**Nuclear cooling by oriented electrons in an oblique-field Hanle curve**

Dear Clara,

The contact coupling that pumps your nuclei also gives them a mean field, the Knight field. The first calculation below omits it and is wrong. I keep it because its error shows up directly in the positions of the extra Hanle maxima.

## Premises and conventions

Light pumps electron spin along $z$. Without precession the mean electron spin is $\mathbf S_0=S_0\hat z$, with $S_0>0$; thermal electron polarisation is set to zero. The external field is $\mathbf B_0=B_0\mathbf n$, with $\mathbf n\cdot\hat z=c=\sin\delta$, so $\delta$ is the tilt out of the purely transverse direction.

The nuclei are identical, with spin $I$, $\gamma>0$ and moment $\mu_I=\gamma\hbar I$. The contact energy of one nucleus is $A\,\mathbf I\cdot\mathbf S$ with $A>0$, and the electron $g$ factor is assumed negative. The nuclear field on the electrons is then
$$\mathbf B_N=-b_N\langle\mathbf I\rangle,\qquad b_N>0 .$$

Spin–spin coupling brings the nuclei to a common temperature $\theta$ much faster than they exchange energy with the electrons. Write $\beta=1/(k\theta)$. To first order in $\beta$, in a field $\mathbf B$,
$$\langle\mathbf I\rangle=\frac{I(I+1)}{3}\gamma\hbar\beta\,\mathbf B,\qquad E_Z=-C\beta B^2,\qquad E_{SS}=-C\beta B_L^2,$$
with $C=I(I+1)(\gamma\hbar)^2/3$. The last expression defines the local field $B_L$. Energies are per nucleus.

Flip-flops with electrons of mean spin $S$ drive the ratio of neighbouring nuclear populations to $(1+2S)/(1-2S)$. To first order in $S$ this means $\langle I\rangle=QS$, with $Q=\tfrac43 I(I+1)$. Taking the fluctuating contact field as isotropic and of short correlation time, the exchange is
$$\left.\frac{d\langle\mathbf I\rangle}{dt}\right|_e=\frac{Q\mathbf S-\langle\mathbf I\rangle}{T_{1e}} .$$
The spin–spin energy relaxes at the rate $\xi/T_{1e}$ and is taken to receive no pump term. Leakage relaxes $\langle\mathbf I\rangle$ at the rate $1/T_L$ and the spin–spin energy at $\xi/T_L$. The leakage factor is $f=T_L/(T_L+T_{1e})$.

The electrons obey the Hanle balance with lifetime $T_s$ of their spin. Let $B_h=\hbar/(|g|\mu_BT_s)$. In a field $G\mathbf B_0$ the steady state has
$$\mathbf n\cdot\mathbf S=S_0c,\qquad \frac{S^2}{S_0^2}=\frac{S_z}{S_0}=\frac{1+c^2u^2}{1+u^2},\qquad u=\frac{GB_0}{B_h}. \tag{1}$$

## The attempt that goes wrong

**Everything in this section after the next line inherits an error.** Write the Zeeman energy of a nucleus as
$$E_Z=-\gamma\hbar\,\mathbf B_0\cdot\langle\mathbf I\rangle. \tag{W}$$

The pump then delivers the power $-\gamma\hbar Q\,\mathbf B_0\cdot\mathbf S/T_{1e}$. Relaxation returns $C\beta(B_0^2+\xi B_L^2)(1/T_{1e}+1/T_L)$. Setting the sum to zero gives
$$\beta_{\rm wrong}=\frac{4I}{\mu_I}f\,\frac{\mathbf B_0\cdot\mathbf S}{B_0^2+\xi B_L^2}.$$

With $a=b_NQf$, the electrons see $\mathbf B_0+\mathbf B_N=G_{\rm wrong}\mathbf B_0$, where
$$G_{\rm wrong}=1-\frac{aB_0S_0c}{B_0^2+\xi B_L^2}.$$

In a purely transverse field $c=0$, so $\beta_{\rm wrong}=0$ and $G_{\rm wrong}=1$. The wrong conclusion is that a transverse field allows no cooling and leaves a plain Lorentzian Hanle curve. For an oblique field, the extra maxima would lie where $\mathbf B_0+\mathbf B_N=0$:
$$B_0^2-aS_0c\,B_0+\xi B_L^2=0 .$$

## The symptom

Set $B_L=0$ and let a transverse $B_0$ tend to zero. The mean nuclear Hamiltonian tends to $A\,\mathbf S\cdot\mathbf I$. Precession about $\mathbf S$ leaves nuclear spin along $\mathbf S$ unchanged, so pumping and leakage alone fix its steady value:
$$\frac{Q\mathbf S-\langle\mathbf I\rangle}{T_{1e}}-\frac{\langle\mathbf I\rangle}{T_L}=0\quad\Rightarrow\quad\langle\mathbf I\rangle=fQ\mathbf S .$$
The attempt gives $\langle\mathbf I\rangle=0$ for each nonzero transverse $B_0$, however small. The two answers contradict each other.

## The faulty line

The faulty line is (W). It keeps the contact coupling as a source of spin but drops its mean value from the energy. That mean is $A\,\mathbf S\cdot\langle\mathbf I\rangle=-\gamma\hbar\,\mathbf B_e\cdot\langle\mathbf I\rangle$, with the Knight field
$$\mathbf B_e=-b_e\mathbf S,\qquad b_e=\frac{A}{\gamma\hbar}>0 .$$
I treat it as equal for all the nuclei.

## The mended derivation

The nuclei are in the field $\mathbf B=\mathbf B_0+\mathbf B_e$, and $E_Z=-\gamma\hbar\,\mathbf B\cdot\langle\mathbf I\rangle$. At fixed $\mathbf S$ the energy balance is
$$-C(B^2+B_L^2)\frac{d\beta}{dt}=-\frac{\gamma\hbar Q\,\mathbf B\cdot\mathbf S}{T_{1e}}+C\beta\,(B^2+\xi B_L^2)\left(\frac1{T_{1e}}+\frac1{T_L}\right).$$
Its steady state is
$$\boxed{\frac1{k\theta}=\frac{4I}{\mu_I}f\,\frac{\mathbf B\cdot\mathbf S}{B^2+\xi B_L^2},\qquad
\langle\mathbf I\rangle=\frac43I(I+1)f\,\frac{(\mathbf B\cdot\mathbf S)\,\mathbf B}{B^2+\xi B_L^2}}$$

For $B_L=0$ and $B_0\to0$, $\mathbf B$ tends to $-b_e\mathbf S$ and $\langle\mathbf I\rangle$ to $fQ\mathbf S$, so the contradiction is gone.

In a purely transverse field $\mathbf B_0\cdot\mathbf S=0$, but $\mathbf B\cdot\mathbf S=-b_eS^2$. The nuclei do cool, to a negative spin temperature.

**Demagnetisation.** Now isolate the nuclei from electrons and leakage, and change $B$ slowly enough for them to keep a common temperature. The work relation $dU=-\gamma\hbar\langle\mathbf I\rangle\cdot d\mathbf B$ with $U=-C\beta(B^2+B_L^2)$ gives
$$d\left[\beta(B^2+B_L^2)\right]=\beta B\,dB\quad\Rightarrow\quad\frac{\theta}{\sqrt{B^2+B_L^2}}=\text{const}.$$
In the dark $\mathbf B_e=0$ and $B=|B_0|$.

**Back to the Hanle curve.** The electrons see
$$\mathbf B_0+\mathbf B_N=G\mathbf B_0+(1-G)\,b_e\mathbf S,\qquad G=1-a\,\frac{\mathbf B\cdot\mathbf S}{B^2+\xi B_L^2}.$$
The part along $\mathbf S$ exerts no torque on $\mathbf S$, so (1) holds with this $G$. Inserting $\mathbf n\cdot\mathbf S=S_0c$ gives
$$G=1-a\,\frac{B_0S_0c-b_eS^2}{B_0^2-2B_0b_eS_0c+b_e^2S^2+\xi B_L^2}. \tag{2}$$

By (1), for $c^2<1$, $S_z$ reaches its upper bound $S_0$ when $GB_0=0$. Besides $B_0=0$, this means $G=0$ with $S=S_0$:
$$B_0^2-S_0c\,(a+2b_e)B_0+b_e(a+b_e)S_0^2+\xi B_L^2=0. \tag{3}$$
At these fields $\mathbf B_0+\mathbf B_N=b_e\mathbf S_0$: the sum vanishes except for a part along the electron spin. The steady state is locally stable, since $S$ differs from $S_0$ in second order in $G$, and at fixed $\mathbf S$ the energy balance makes $\beta$ relax to its steady value.

Real roots of (3) require
$$|\sin\delta|\ge\frac{2\sqrt{b_e(a+b_e)S_0^2+\xi B_L^2}}{(a+2b_e)S_0}.$$
For $c>0$ both roots are positive. Reversing the light's helicity changes the sign of $S_0$ and moves the maxima to the opposite fields.

## Size of the error

I use a model p-type semiconductor of the GaAs kind. All its parameters are assumed, so the results are the model's:

| assumed parameter | value |
|---|---|
| nuclear spin $I$ | 1.5 |
| electron spin $S_0$ | 0.1 |
| nuclear field per unit mean spin $b_N$ | 2 T |
| leakage factor $f$ | 0.1 |
| Knight coefficient $b_e$ | 5 mT |
| local field $B_L$ | 0.15 mT |
| relaxation ratio $\xi$ | 2 |
| Hanle half-width $B_h$ without nuclear field | 5 mT |

These give $aS_0=$ 100 mT and a Knight field of magnitude $b_eS_0=$ 0.500 mT at full electron spin. The Knight field is small beside $aS_0$, but it enters (3) through the product $ab_eS_0^2$.

**Tilt of 10°.** The extra maxima are at these fields:

| | lower maximum | upper maximum |
|---|---|---|
| Knight field omitted (wrong) | 0.00259 mT | 17.4 mT |
| Knight field included | 3.61 mT | 13.9 mT |

The omission puts the upper maximum too high by 24.7% and moves the lower one almost to zero field.

**Tilt of 5°.** The wrong calculation predicts full recovery, $S_z=S_0$, at 8.71 mT. With the Knight field, (3) has no real root, so $S_z$ reaches $S_0$ at no nonzero field. At the predicted field, (1) and (2) have a joint solution with $G=$ 0.424 and $S_z/S_0=$ 0.650. The smallest tilt that allows full recovery is 8.07°; the wrong calculation puts it at 0.243°.

With the Knight field the curve has a lowest point, so the line at a tilt of 10° cuts it at two fields, the extra maxima, and the line at 5° misses it. The wrong curve keeps falling towards low field over the range shown, and the line at 5° still cuts it. Each curve gives the tilt $\delta$ at which $S_z=S_0$ is reached in a field $B_0$, from (3) or from its counterpart without the Knight field, with the parameters of the model held fixed.

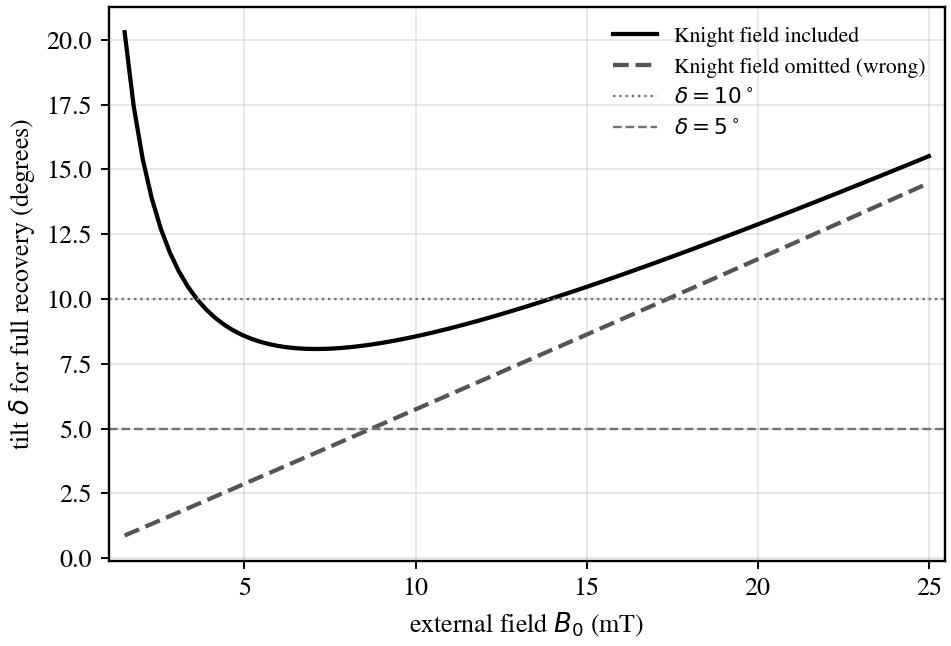

**Purely transverse field of 5 mT.** The wrong calculation gives $B_N=0$ and $S_z/S_0=$ 0.500. For $c=0$, equation (2) makes $G\ge1$. Its right-hand side falls as $G$ grows, because $S^2$ falls, so the solution is unique: $G=$ 1.57 and $S_z/S_0=$ 0.288. The component of $\mathbf B_N$ along $\mathbf B_0$ is 2.86 mT. It adds to the external field, so the nuclei deepen the depolarisation here and do not cancel the field.

This transverse case also leaves a cooled system to demagnetise. If the light is off and the field is then lowered from 5 mT to zero under the conditions above, $|\theta|$ falls by a factor of 33.3. The wrong calculation starts from $\beta=0$ and has no cooling to amplify.

For your fit, use (1) and (2) together, with $b_e$ as a parameter at every tilt.

Johannes